# How fast can holes drift when thermal strain is the only scatterer?

A hole in a two-dimensional sheet feels a potential wherever the lattice is stretched or compressed. Thermal vibrations supply such strain at every temperature $T>0$. If they alone relax the momentum of the holes, the mobility is

$$
\boxed{\;\mu=\frac{e\hbar^3C_{2D}}{m^2D^2k_BT},\qquad C_{2D}=\rho_m v_s^2\;}
$$

Two routes lead to this formula. Route A counts phonons and solves the Boltzmann equation. Route B freezes the strain and computes the drag on a drifting gas. At each pause, cover the lines below it and commit to an answer first.

## Premises and conventions

- The elementary charge is $e>0$. A hole carries charge $+e$, and its energy $\varepsilon$ is counted from the valence band edge into the band.
- The band is parabolic and isotropic: $\varepsilon=\hbar^2k^2/2m$, velocity $\mathbf v=\hbar\mathbf k/m$.
- There are $g$ identical spin and valley copies of this band. Scattering does not mix them.
- The hole states are plane waves normalised on the area $A$, with overlap factor 1.
- The strain potential is $V(\mathbf r)=D\,\nabla\!\cdot\mathbf u(\mathbf r)$, with $\mathbf u$ the in-plane displacement and $D$ a constant deformation potential, independent of density.
- Longitudinal waves have $\omega_q=v_sq$. The sheet has mass per area $\rho_m$.

The density of states per area and per copy follows from $d^2k/(2\pi)^2=k\,dk/2\pi$ and $k\,dk=m\,d\varepsilon/\hbar^2$. It is $m/2\pi\hbar^2$, independent of energy. With the Fermi function $f_0(\varepsilon)$, the hole density is therefore

$$
n=\frac{gm}{2\pi\hbar^2}\int_0^\infty f_0\,d\varepsilon
=\frac{gm}{2\pi\hbar^2}\int_0^\infty \varepsilon\left(-f_0'\right)d\varepsilon .
$$

The second form is an integration by parts; the boundary term $\varepsilon f_0$ vanishes at both ends. Both routes will need it.

## Route A: phonons and the Boltzmann equation

### Step 1. The coupling

The quantised longitudinal displacement is

$$
\mathbf u(\mathbf r)=\sum_{\mathbf q}\sqrt{\frac{\hbar}{2\rho_mA\omega_q}}\;\frac{\mathbf q}{q}\left(a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+a^\dagger_{\mathbf q}e^{-i\mathbf q\cdot\mathbf r}\right).
$$

Its divergence brings down a factor $\pm iq$. A hole goes from $\mathbf k$ to $\mathbf k'=\mathbf k+\mathbf q$ in two ways: it absorbs a phonon $\mathbf q$, or it emits a phonon $-\mathbf q$. The squared matrix elements are

$$
|M_{\rm abs}|^2=\frac{\hbar D^2q^2}{2\rho_mA\omega_q}N_q,\qquad
|M_{\rm em}|^2=\frac{\hbar D^2q^2}{2\rho_mA\omega_q}(N_q+1),
$$

where $N_q=1/(e^{x}-1)$ and $x=\hbar\omega_q/k_BT$.

**Pause and predict.** Treat the collisions as elastic, so that both processes share the same energy delta function. Long waves strain the lattice less steeply, but more of them are excited. Which effect wins as $q\to0$?

**Answer.** Neither. The two processes add to

$$
2N_q+1=\coth\frac x2\;\longrightarrow\;\frac{2k_BT}{\hbar\omega_q}\qquad(x\to0),
$$

which is equipartition. The summed squared matrix element becomes

$$
\frac{\hbar D^2q^2}{2\rho_mA\omega_q}\,\frac{2k_BT}{\hbar\omega_q}
=\frac{D^2k_BT}{A\rho_mv_s^2}=\frac{D^2k_BT}{AC_{2D}} .
$$

The factor $q^2$ has cancelled against $\omega_q^2=v_s^2q^2$. Scattering does not depend on the angle.

### Step 2. The rate

Fermi's golden rule gives the transition rate

$$
W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{D^2k_BT}{AC_{2D}}\,\delta(\varepsilon_{k'}-\varepsilon_k).
$$

**Pause and predict.** Sum over the final states. Will a faster hole scatter more often?

**Answer.** No. The sum over $\mathbf k'$ equals $A$ times the density of states of one copy, and that density is constant:

$$
\frac1\tau=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}
=\frac{2\pi}{\hbar}\,\frac{D^2k_BT}{C_{2D}}\,\frac{m}{2\pi\hbar^2}
=\frac{mD^2k_BT}{\hbar^3C_{2D}} .
$$

The factor $g$ is absent because a hole stays in its own copy.

### Step 3. From scattering rate to current

Let a weak uniform field $\mathbf E$ act on the holes, and write $f=f_0+\delta f$. Since $W_{\mathbf k\mathbf k'}=W_{\mathbf k'\mathbf k}$, the terms quadratic in $f$ from Pauli blocking cancel between scattering out and scattering in. To first order in the field, the steady Boltzmann equation reads

$$
e\,\mathbf E\cdot\mathbf v\,f_0'=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}\left(\delta f_{\mathbf k'}-\delta f_{\mathbf k}\right).
$$

**Pause and predict.** The left side is odd in $\mathbf k$, so take $\delta f$ odd as well. What happens to the term that scatters holes back in?

**Answer.** It vanishes. $W_{\mathbf k\mathbf k'}$ is the same for $\mathbf k'$ and $-\mathbf k'$, while $\delta f$ changes sign. The right side reduces to $-\delta f_{\mathbf k}/\tau$, hence

$$
\delta f=-e\tau\,\mathbf E\cdot\mathbf v\,f_0' .
$$

So the total rate $1/\tau$ is also the rate at which momentum relaxes. The current density along the field is

$$
J=eg\int\frac{d^2k}{(2\pi)^2}\,v_E\,\delta f
=e^2\tau E\,\frac{gm}{2\pi\hbar^2}\int_0^\infty\frac{v^2}{2}\left(-f_0'\right)d\varepsilon ,
$$

where $v_E$ is the velocity component along $\mathbf E$ and the angular average of $v_E^2$ is $v^2/2=\varepsilon/m$. The remaining integral is the second form of $n$:

$$
J=\frac{ne^2\tau}{m}E,\qquad \mu=\frac{J}{neE}=\frac{e\tau}{m}=\frac{e\hbar^3C_{2D}}{m^2D^2k_BT}.
$$

One factor $m$ in the denominator came from the density of final states, the other from inertia. This completes route A.

## Route B: frozen strain and the drag on a moving gas

Route B uses neither phonon numbers nor a collision integral. The sheet is a classical elastic medium, and its thermal strain is a static random landscape. Holes drift across it and feel friction.

### Step 1. How rough is the landscape?

Write the dilation as $\theta(\mathbf r)=\nabla\!\cdot\mathbf u=\sum_{\mathbf q}\theta_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$. Since $\theta$ is real, $\theta_{-\mathbf q}=\theta_{\mathbf q}^*$. For longitudinal waves the elastic energy is

$$
U=\frac{C_{2D}}2\int\theta^2\,d^2r=\frac{AC_{2D}}2\sum_{\mathbf q}|\theta_{\mathbf q}|^2 .
$$

The stiffness here is the same $C_{2D}$: a wave with displacement amplitude $u_q$ has $|\theta_q|=qu_q$, so its restoring coefficient is $C_{2D}q^2$, and $\rho_m\omega_q^2=C_{2D}q^2$ gives $C_{2D}=\rho_mv_s^2$.

**Pause and predict.** The pair $\mathbf q,-\mathbf q$ contributes $AC_{2D}|\theta_{\mathbf q}|^2$ to $U$. How much thermal energy does it hold on average?

**Answer.** The real and imaginary parts of $\theta_{\mathbf q}$ are two independent quadratic coordinates with $k_BT/2$ each. The pair holds $k_BT$, so $\langle|\theta_{\mathbf q}|^2\rangle=k_BT/(AC_{2D})$. The potential $V=D\theta$ has

$$
\langle|V_{\mathbf q}|^2\rangle=\frac wA,\qquad w=\frac{D^2k_BT}{C_{2D}} .
$$

The landscape has equal strength at every wavevector: it is white noise in space.

### Step 2. Ride along with the holes

Let the gas drift at a small steady velocity $\mathbf u_d$, in thermal equilibrium in its own frame. For a parabolic band the Hamiltonian keeps its form in that frame. With $\mathbf r=\mathbf r'+\mathbf u_dt$, each Fourier component becomes

$$
V_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}=V_{\mathbf q}e^{i\mathbf q\cdot\mathbf r'}e^{i\mathbf q\cdot\mathbf u_dt}.
$$

In the convention $e^{-i\omega t}$ its frequency is $\omega=-\mathbf q\cdot\mathbf u_d$. The holes sit still on average while the landscape sweeps past them.

It dents their density. To first order in $V$, the equation of motion of the one-particle density matrix $\varrho$ is

$$
(\hbar\omega+\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}+i0^+)\,\varrho_{\mathbf k+\mathbf q,\mathbf k}=(f_{\mathbf k}-f_{\mathbf k+\mathbf q})V_{\mathbf q},
$$

with $f_{\mathbf k}=f_0(\varepsilon_{\mathbf k})$; the term $i0^+$ switches the potential on slowly from the past. The density response is $n_{\mathbf q}=\chi(\mathbf q,\omega)V_{\mathbf q}$ with

$$
\chi(\mathbf q,\omega)=\frac gA\sum_{\mathbf k}\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\omega+\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}+i0^+}.
$$

### Step 3. The drag force

The mean force per area on the gas is the spatial average of $-n\nabla V$:

$$
\mathbf F=-\sum_{\mathbf q}i\mathbf q\,\chi^*(\mathbf q,-\mathbf q\cdot\mathbf u_d)\,\langle|V_{\mathbf q}|^2\rangle .
$$

**Pause and predict.** Which part of $\chi$ produces friction, the real part or the imaginary part?

**Answer.** The imaginary part. The real part is the same for $\mathbf q$ and $-\mathbf q$, since $\chi(-\mathbf q,-\omega)=\chi^*(\mathbf q,\omega)$, so its contribution cancels in pairs. What remains is

$$
\mathbf F=-\sum_{\mathbf q}\mathbf q\,\operatorname{Im}\chi(\mathbf q,-\mathbf q\cdot\mathbf u_d)\,\frac wA .
$$

The imaginary part of the denominator gives $-\pi\delta(\hbar\omega+\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q})$. On this delta function $f_{\mathbf k}-f_{\mathbf k+\mathbf q}=\hbar\omega(-f_0')$ to first order in $\omega$. Thus $\operatorname{Im}\chi=-\omega\,\Gamma(q)$ with

$$
\Gamma(q)=\pi\hbar g\int\frac{d^2k}{(2\pi)^2}\left(-f_0'\right)\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}).
$$

Insert $\omega=-\mathbf q\cdot\mathbf u_d$ and average over the directions of $\mathbf q$, which replaces $\mathbf q(\mathbf q\cdot\mathbf u_d)$ by $q^2\mathbf u_d/2$:

$$
\mathbf F=-\mathbf u_d\,\frac{w}{4\pi}\int_0^\infty q^3\,\Gamma(q)\,dq .
$$

The force opposes the drift, because $\Gamma>0$.

### Step 4. A double integral that simplifies itself

Split $\mathbf k$ into $k_\parallel$ along $\mathbf q$ and $k_\perp$ across it. Then

$$
\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}=\frac{\hbar^2q}{m}\left(k_\parallel+\frac q2\right),
$$

so the delta function sets $k_\parallel=-q/2$ and contributes $m/(\hbar^2q)$:

$$
\Gamma(q)=\frac{gm}{4\pi\hbar q}\int_{-\infty}^{\infty}\left(-f_0'\right)dk_\perp,\qquad
\varepsilon=\frac{\hbar^2}{2m}\left(\frac{q^2}4+k_\perp^2\right).
$$

**Pause and predict.** The force needs a further integral over $q$. Which change of variable makes the energy look like that of an ordinary two-dimensional wavevector?

**Answer.** Set $p=q/2$, so that $q^2dq=8p^2dp$. The pair $(p,k_\perp)$ covers half a plane. Extending $p$ to negative values doubles the integral, so a factor $1/2$ compensates:

$$
\frac{w}{4\pi}\int_0^\infty q^3\Gamma\,dq
=\frac{gmw}{4\pi^2\hbar}\int_{-\infty}^{\infty}\!\!\int_{-\infty}^{\infty}p^2\left(-f_0'\right)dp\,dk_\perp .
$$

In polar coordinates with $\kappa^2=p^2+k_\perp^2$, the angular integral of $p^2$ is $\pi\kappa^2$. With $\kappa^3d\kappa=(2m^2/\hbar^4)\,\varepsilon\,d\varepsilon$, the right side becomes

$$
\frac{gmw}{4\pi\hbar}\,\frac{2m^2}{\hbar^4}\int_0^\infty\varepsilon\left(-f_0'\right)d\varepsilon
=\frac{gm^3w}{2\pi\hbar^5}\,\frac{2\pi\hbar^2n}{gm}=\frac{nm^2w}{\hbar^3}.
$$

The degeneracy $g$ has dropped out, and the Fermi function survives in $n$ alone.

### Step 5. Balance the forces

**Pause and predict.** The field pushes the gas with force $ne\mathbf E$ per area. Does a denser gas drift faster or slower?

**Answer.** At the same speed: push and drag are both proportional to $n$. The balance is

$$
ne\mathbf E=\frac{nm^2w}{\hbar^3}\mathbf u_d ,
$$

and with $w=D^2k_BT/C_{2D}$,

$$
\mu=\frac{u_d}{E}=\frac{e\hbar^3}{m^2w}=\frac{e\hbar^3C_{2D}}{m^2D^2k_BT}.
$$

This completes route B.

## A number for a model WSe₂ sheet

Take a model of monolayer WSe₂ at 300 K. Its hexagonal cell is assigned the bulk lattice constant $a=$ 3.282 Å (compiled value, arXiv:1605.07067) and contains one W and two Se atoms, with masses 183.84 amu and 78.971 amu. The cell area is $\sqrt3a^2/2$, so

$$
\rho_m=\frac{m_{\rm W}+2m_{\rm Se}}{\sqrt3\,a^2/2}.
$$

The other parameters are assumed: hole mass $m=$ 0.4 $m_e$, with $m_e$ the free-electron mass, deformation potential $D=$ 3 eV and sound speed $v_s=$ 4000 m/s.

| Quantity | Model value |
|---|---|
| $\rho_m$ | 6.08 × 10⁻⁶ kg/m² |
| $C_{2D}$ | 97.3 N/m |
| $\tau$ | 0.327 ps |
| $\mu$ | 1440 cm²/(V s) |

**Pause and predict.** Keep everything else fixed and double the assumed $D$. What mobility does the model give?

**Answer.** One quarter of the tabulated value, 360 cm²/(V s). Doubling the mass at fixed $D$ has the same effect. The mobility belongs to the model, since it rests on assumed parameters.

## What each route assumes

**Both routes** need the parabolic isotropic band, a constant $D$, one longitudinal branch with $\omega_q=v_sq$, no mixing of copies and no other scatterer. Both work to second order in $V$ and to first order in the field or drift. Both also use equipartition and neglect the energy exchanged in a collision.

The last two premises can be tested in the model. A hole of energy $k_BT$ exchanges at most the wavevector $2k$, with $\hbar k=\sqrt{2mk_BT}$. The corresponding phonon energy is 0.11 $k_BT$. Restoring the full factor $\coth(x/2)$, but keeping the collisions elastic, multiplies the momentum relaxation rate by

$$
\frac1\pi\int_0^\pi(1-\cos\phi)\,\frac x2\coth\frac x2\,d\phi,\qquad
x=\frac{2\hbar v_sk}{k_BT}\sin\frac\phi2 ,
$$

where $\phi$ is the scattering angle. This factor exceeds 1 by 7.0 × 10⁻⁴. The level width $\hbar/\tau$ is 2.01 meV, smaller than $k_BT=$ 25.9 meV.

With the full factor $\coth(x/2)$, momentum relaxes faster than equipartition predicts, and the excess grows as the sheet is cooled. The plot shows the ratio of the two rates against temperature for a hole of energy $k_BT$, with elastic collisions and with $m=$ 0.4 $m_e$ and $v_s=$ 4000 m/s held fixed. Towards room temperature the curve settles onto the equipartition line.

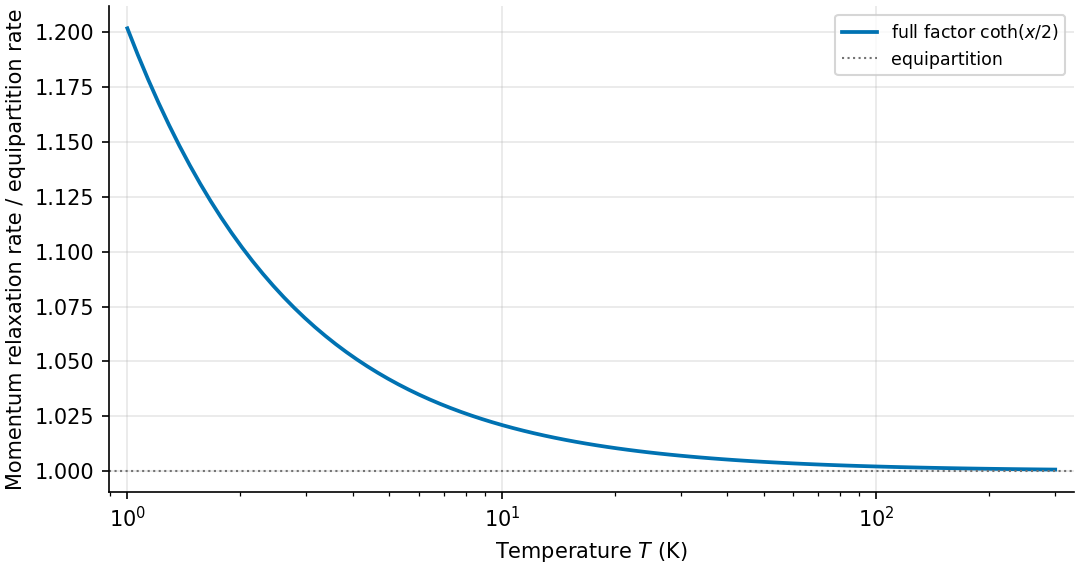

**Route A** further assumes that successive collisions are independent, so that a Boltzmann equation holds. It does not prescribe the form of $\delta f$; it solves for it.

**Route B** further assumes a classical, static strain and a gas that drifts as a rigidly shifted equilibrium. It needs no collision integral.

**Pause and predict.** Does route A support the rigid shift that route B postulates?

**Answer.** Yes. Shifting the equilibrium by $\mathbf u_d$ changes it to first order by $-m\,\mathbf u_d\cdot\mathbf v\,f_0'$. Route A found $-e\tau\,\mathbf E\cdot\mathbf v\,f_0'$. The two agree for $\mathbf u_d=e\tau\mathbf E/m$, at all energies, because $\tau$ is constant.

Suppose instead that the momentum relaxation rate were a function $\nu(\varepsilon)$. Let $\langle\cdot\rangle$ be the average with normalised weight $\varepsilon(-f_0')$. The Boltzmann solution would give $\mu=e\langle1/\nu\rangle/m$. A rigidly shifted gas would lose momentum at the rate $nmu_d\langle\nu\rangle$ and give $\mu=e/(m\langle\nu\rangle)$. By the Cauchy–Schwarz inequality $\langle\nu\rangle\langle1/\nu\rangle\ge1$, so the second value cannot exceed the first. They coincide when $\nu$ is constant, and under the premises shared by both routes it is.